RESPONSE OF A BORON FRONT IN A MASKING OXIDE: SOLUTION KEY

QUESTION

A boron-doped spin-on glass lies on a dry-oxide mask of thickness d = 80 nm on silicon. The stack is held at 1050 °C for t = 3600 s. Take the following model of the oxide.

- Depth x is measured from the glass/oxide interface, where the boron concentration C is held at Cs. The oxide is free of boron at t = 0.
- The diffusivity is D = D0 (C/Cs)^n with n = 1. It has no part that remains when C goes to zero.
- The assumed parameters are D0 = 10⁻¹⁵ cm²/s and Cs = 10²¹ cm⁻³.

Predict how the depth s of the boron front responds to each change below, made alone from the reference state. Give the sign by reasoning, then the size by calculation.

(a) The time is made four times as long.
(b) The glass is diluted so that Cs is halved. The oxide keeps its law D = K C, with K unchanged.
(c) The temperature is raised by 20 K. Cs is unchanged, and D0 follows an Arrhenius law with an assumed activation energy E = 3.5 eV.
(d) The exponent is n = 2 instead of n = 1, with the same D0 and Cs.
(e) The mask is made one quarter thicker. State also what happens to the time at which boron reaches the silicon.

BASIS: WHY THERE IS A FRONT, AND WHERE IT LIES

Write u = C/Cs and η = x/√(D0 t). The diffusion equation ∂C/∂t = ∂(D ∂C/∂x)/∂x becomes

(u^n u′)′ + (η/2) u′ = 0, with u(0) = 1.

Look for a profile that ends at η = a. Set z = 1 − η/a, so that z = 0 at the front and z = 1 at the glass, and set u^n = a² g(z). Substitution gives

g g″ + (g′)²/n = (1 − z) g′/2, with g(0) = 0.

At z = 0 this reads g′(0)²/n = g′(0)/2. The root g′(0) = 0 gives no boron, so g′(0) = n/2.

The higher coefficients of g = g₁z + g₂z² + ... follow by comparing powers of z. With g₁ = n/2 and j = k + 2 − i,

(k+1)(nk+1) g_(k+1) = −k g_k − 2 Σ j (j − 1 + i/n) g_i g_j, for k ≥ 1,

where the sum runs from i = 2 to i = k and is empty for k = 1. The first results are

g₂ = −n/[4(n+1)],
g₃ = n²/[12(n+1)²(2n+1)].

The series converges near z = 0 by the Briot–Bouquet theorem: written for g/z and g′, the equation has the linear eigenvalues −1 and −1/n there, and neither is a positive integer.

The solution continues to z = 1. While g > 0, the slope g′ cannot reach zero, because a constant g is itself a solution and solutions do not meet. Nor can g′ rise back to n/2, because at that value g″ = −z g′/(2g) < 0. Hence g(1) is positive and finite. The condition u = 1 at the glass then fixes the front:

a_n = 1/√g(1), s = a_n √(D0 t).

At the front both C and the flux vanish. Joining the profile to C = 0 beyond s therefore conserves boron. The uniqueness theorem for bounded, non-negative weak solutions of this equation makes it the profile of the model.

The series is evaluated through z⁶:

a₁ = 1.616, a₂ = 1.090.

A check comes from multiplying the equation for u by η and integrating from 0 to a. The boundary terms vanish, which leaves

∫ η u dη = 1/(n+1).

For n = 1 the computed profile gives 0.5000 against 1/2. For n = 2 it gives 0.3333 against 1/3.

Behaviour next to the front. The speed is ds/dt = s/(2t). The first term of the series, g = nz/2, gives

(C/Cs)^n = n (ds/dt)(s − x)/D0, to leading order in s − x.

For n = 1 the concentration thus falls linearly to zero, with a slope of size Cs (ds/dt)/D0.

Boron content. The amount of boron per area in the oxide is Q = q Cs √(D0 t), where q = ∫ u dη. For n = 1, q = 0.8875.

The mask thickness does not enter as long as s < d, because the oxide just above the silicon is still free of boron. All depths found below satisfy s < d.

REFERENCE STATE

√(D0 t) = 19.0 nm
s = 30.7 nm
ds/dt = 0.00426 nm/s
Q = 1.68 × 10¹⁵ cm⁻²

The front reaches the silicon when s = d, at the time

t_b = d²/(a₁² D0) = 2.45 × 10⁴ s.

These values belong to the model with its assumed parameters.

ANSWER (a): FOUR TIMES THE TIME

Reasoning. Boron keeps entering, so the front moves deeper. The same concentration drop Cs is spread over a greater depth, which weakens the gradient and slows the front. The depth must therefore grow by less than the factor 4.

Calculation. Since s varies as √t, the depth doubles:

s = 61.3 nm.

The speed s/(2t) is halved. By the front law, the concentration slope next to the front is halved too. At a distance of 2 nm behind the front, the leading term gives C/Cs = 0.0852 in the reference state and 0.0426 after the longer time.

ANSWER (b): HALF THE SURFACE CONCENTRATION

Reasoning. If D did not depend on C, halving Cs would scale the whole profile down and leave its depth scale alone. Here the lower concentration also lowers the diffusivity that carries the boron. The front must be shallower. The boron content falls for two reasons, a lower concentration and a smaller depth, so it must fall by more than half.

Calculation. D0 is the diffusivity at C = Cs, so D0 = K Cs and it is halved together with Cs. Then s varies as √Cs:

s = 21.7 nm, a factor 1/√2 = 0.707.

The content varies as Cs √D0, hence as Cs^(3/2):

Q = 5.95 × 10¹⁴ cm⁻², a factor 0.354.

Keeping D0 fixed while halving Cs would wrongly predict no change in s. To restore the reference depth, the product D0 t must be restored, which takes twice the time.

ANSWER (c): A HIGHER TEMPERATURE

Reasoning. With E > 0 the diffusivity rises at every concentration, so the front moves deeper. The depth contains the square root of D0, so it responds with half the activation energy.

Calculation. With T = (1050 + 273.15) K = 1323.15 K and T′ = T + 20 K,

s′/s = exp[(E/2k)(1/T − 1/T′)] = 1.257.

The front moves to s = 38.5 nm, an increase of 25.7 %. The time to reach the silicon varies as 1/D0 and drops to 1.55 × 10⁴ s. Since Cs is unchanged, Q grows by the same factor as s.

A longer time or a higher temperature stretches the boron profile to greater depth and leaves its value at the glass alone, whereas halving Cs makes the profile both lower and shallower. The curves show C, divided by the reference Cs, against depth for n = 1, in the reference state (t = 3600 s at 1050 °C, with D0 = 10⁻¹⁵ cm²/s and Cs = 10²¹ cm⁻³) and after each of the changes (a), (b) and (c) made alone.

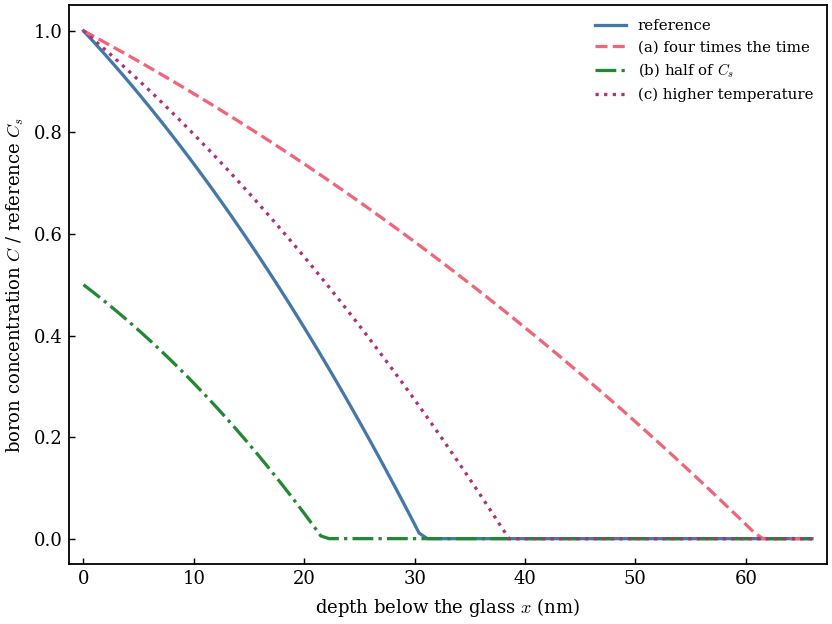

ANSWER (d): A STRONGER CONCENTRATION DEPENDENCE

Reasoning. For 0 < C < Cs, (C/Cs)² is smaller than C/Cs. The change leaves the diffusivity at the glass as it was and lowers it everywhere deeper in the profile. A shallower front is expected. The moment relation supports this: ∫ x C dx = Cs D0 t/(n+1) falls from one half to one third of Cs D0 t.

Calculation. The length √(D0 t) is unchanged, so the coefficient a_n alone matters:

s = a₂ √(D0 t) = 20.7 nm, a factor a₂/a₁ = 0.675.

The edge also changes shape. For n = 2 the front law gives

C/Cs = √[2 (ds/dt)(s − x)/D0],

whose slope grows without bound as x approaches s. At 2 nm behind the front this leading term gives C/Cs = 0.339, compared with 0.0852 for n = 1. The profile is shallower and ends more abruptly.

ANSWER (e): A THICKER MASK

Reasoning. The front has not reached the silicon, so the added oxide lies in a region without boron. The depth s at the given time does not change. The front needs longer to cross the mask, and it slows as it goes, so the crossing time must rise by more than one quarter.

Calculation. From t_b = d²/(a₁² D0), the crossing time rises by the factor (5/4)² = 25/16:

t_b = 3.83 × 10⁴ s, compared with 2.45 × 10⁴ s before.

SUMMARY OF FRONT DEPTHS

Reference: 30.7 nm
(a) Four times the time: 61.3 nm, deeper
(b) Half of Cs: 21.7 nm, shallower
(c) Higher temperature: 38.5 nm, deeper
(d) n = 2: 20.7 nm, shallower
(e) Thicker mask: 30.7 nm, unchanged

For D = K C^n with K fixed, D0 = K Cs^n, and the responses to time and surface concentration combine in one line:

s = a_n √(K Cs^n t).

At fixed n, the front depth therefore varies as t^(1/2) and as Cs^(n/2).